Stress-free lattices: an assumption behind the tricritical A2 + B2 field

The two-phase field below a tricritical point has a simple shape if each phase may take its own lattice parameter. If A2 and B2 stay coherent, that freedom is lost. This page shows where it enters, derives the first correction, and evaluates it for a model of the A2 + B2 field in Fe–Al.

1. The result

Let c be the Al fraction, with 0 < c < 1/2, and let μ be the chemical potential of Al minus that of Fe. The two sublattices of the body-centred cubic crystal have Al fractions c + η and c − η. A2 has η = 0, B2 has η ≠ 0. Energies are per atom. At fixed T and μ the grand potential, measured from that of A2, is

  ω = r η² + u η⁴ + v η⁶, with v > 0.

For u < 0, coexistence requires ω = 0 and ∂ω/∂η = 0 at some η ≠ 0. This gives

  η² = |u|/(2v), r = u²/(4v).

The tricritical point is r = u = 0, at temperature T_t. Let u pass through zero linearly in T there. Then:

• The composition gap is proportional to η² at leading order, so it opens linearly in T_t − T.
• On the first-order line r is quadratic in T_t − T. The A2 boundary therefore continues the critical line r = 0 without a change of slope.
• At u = 0 and r < 0, minimising ω gives η = (|r|/(3v))^(1/4).

2. Where the assumption enters

The coefficients at fixed μ come from a free energy at fixed composition,

  f = f₀(c) + a(c) η² + b(c) η⁴ + …

Let c₀ be the A2 composition at the given μ, and set c = c₀ + δ. The leading terms in δ are f₀″δ²/2 + a′δη², where primes are derivatives with respect to c. Their minimum lies at

  δ = s η², s = −a′/f₀″,

and it lowers the quartic coefficient:

  r = a, u = b − a′²/(2f₀″).

The negative term can make u vanish although b > 0. Its size depends on how easily the composition responds, that is, on 1/f₀″. Using the stress-free f₀ here assumes that a region which changes its composition also changes its lattice parameter freely.

3. What coherency adds

Take flat layers normal to a cube axis, with one common in-plane lattice parameter and no stress along the normal. The premises are equal elastic constants in all layers, a stress-free lattice parameter that depends linearly on c and not on η, no net in-plane force, and no interface energy.

If ε is the relative change of lattice parameter per unit of c, a layer carries the in-plane strain e = −ε(c − c̄), where c̄ is the mean composition. Zero normal stress fixes the normal strain at −2(C₁₂/C₁₁)e. The elastic energy per volume is then Y e², with

  Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

With volume Ω per atom, the energy per atom is κ(c − c̄)², where κ = ΩYε². Its average over the layers equals the average of κc² minus the constant κc̄². Coherent equilibrium therefore follows from the same common-tangent construction, with f₀ replaced by f₀ + κc². The curvature f₀″ rises by 2κ, while a and b stay as they were.

4. The shift, derived in a mean-field model

Take ideal mixing on each sublattice and two interaction energies P and Q:

  f = (kT/2)[S(c + η) + S(c − η)] + P c² − Q η²,
  S(x) = x ln x + (1 − x) ln(1 − x).

Write g = c(1 − c). Expanding in η gives

  a = kT/(2g) − Q,
  b = kT(1 − 3g)/(12g³),
  f₀″ = kT/g + 2P.

The critical line a = 0 is kT = 2Qg. On it f₀″ = 2(Q + P) and a′ = −Q(1 − 2c)/g, so

  u = Q[6g(Q − P) − (Q − 2P)] / [12g²(Q + P)].

If −Q < P < Q/2 and the v of section 5 is positive at the point below, the tricritical point lies at

  g_t = (Q − 2P)/[6(Q − P)], kT_t = 2Qg_t.

Coherency replaces P by P + κ. At a fixed point of the critical line this raises u by

  Δu = Q²(1 − 4g)κ / [4g²(Q + P)(Q + P + κ)].

The critical line itself does not contain P, so the tricritical point slides down along it. To first order in κ,

  ΔT_t = −κQ² / [3k(Q − P)²].

If the same conditions hold with P + κ in place of P, the shape of section 1 survives, but it starts from the lower point. At the old tricritical point u is now positive. If r goes to zero from below at this fixed u, then η² approaches |r|/(2u), so η scales as |r|^(1/2) instead of |r|^(1/4).

5. The slope of the gap

The gap is sη². Its leading term is Γ(T_t − T), with

  Γ = k s (Q − P) / [8 v g_t²(Q + P)],
  s = Q(1 − 2c)/[2g(Q + P)],
  v = kT[S⁽⁶⁾/6! + s S⁽⁵⁾/4! + s² S⁽⁴⁾/4 + s³ S⁽³⁾/6].

S⁽ⁿ⁾ is the n-th derivative of S at c, and everything is evaluated at the tricritical point. For the coherent field, use P + κ and the shifted point.

6. Size in the Fe–Al model

The stress-free tricritical point is assumed to lie at T_t = 900 K and c_t = 0.25. Inverting the formulas of section 4 gives Q = 207 meV and P = −29.5 meV.

For the stiffness, the model uses compiled values for body-centred cubic Fe at 300 K (listed by Xianwei Sha 2006): C₁₁ = 232.2 GPa and C₁₂ = 135.6 GPa. They give Y = 209 GPa. The misfit ε = 0.03 and the atomic volume Ω = 0.012 nm³ are assumed. The result is κ = 14.1 meV. The coefficient v is positive at both the stress-free and the coherent tricritical point.

Tricritical temperature
  stress-free: 900 K
  coherent: 855.5 K

Tricritical Al fraction
  stress-free: 0.25
  coherent: 0.232

Gap opened per 10 K of cooling, leading term
  stress-free: 1.12 at.%
  coherent: 1.20 at.%

The tricritical temperature falls by 44.5 K. The first-order formula gives 41.8 K. At the temperature where the coherent gap closes, the linear law of the stress-free field still gives a gap of 4.97 at.%.

How strongly does the coherent tricritical temperature depend on the assumed misfit? The plot varies ε and compares the full formula with the first-order one, with the stress-free tricritical point held at 900 K and an Al fraction of 0.25, and with Y and Ω as above. Both curves leave the stress-free value with zero slope and then fall increasingly steeply, and the first-order formula underestimates the fall more and more as the misfit grows.

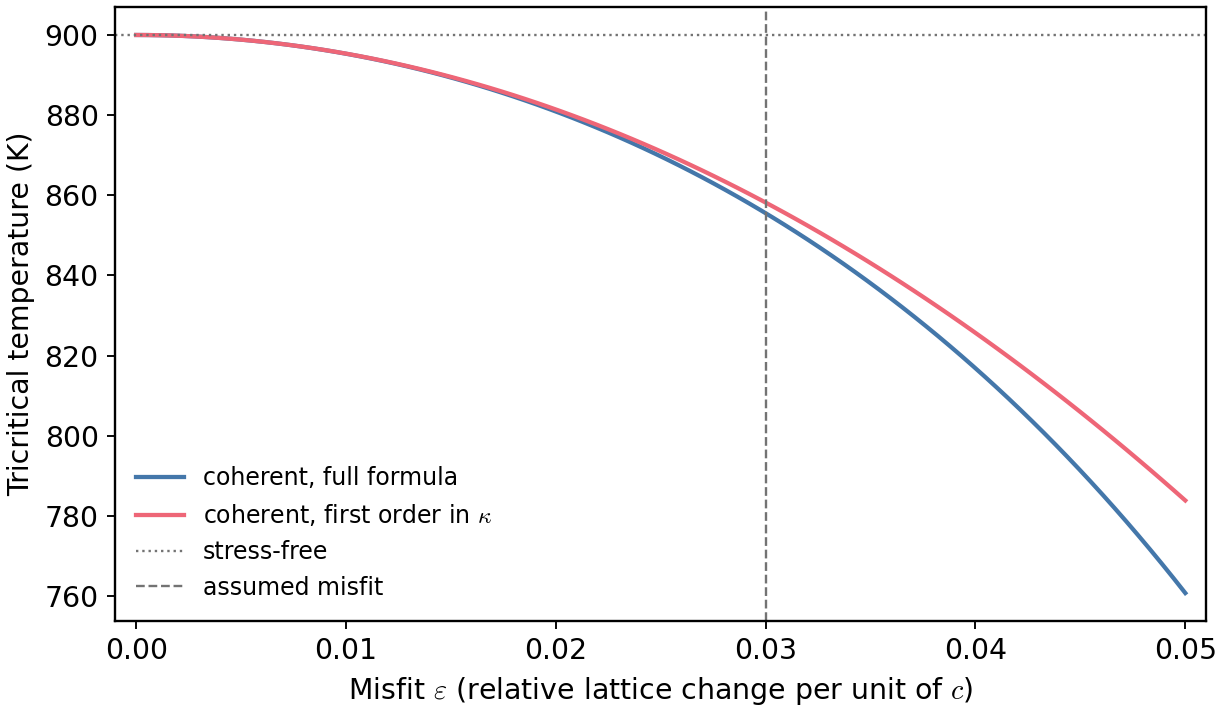

These shifts belong to the model. Since κ is proportional to ε², doubling the assumed misfit makes the first-order shift four times as large. When you read a calculated A2 + B2 field, check first whether its free energy contains κc²: that term decides which tricritical point the field starts from.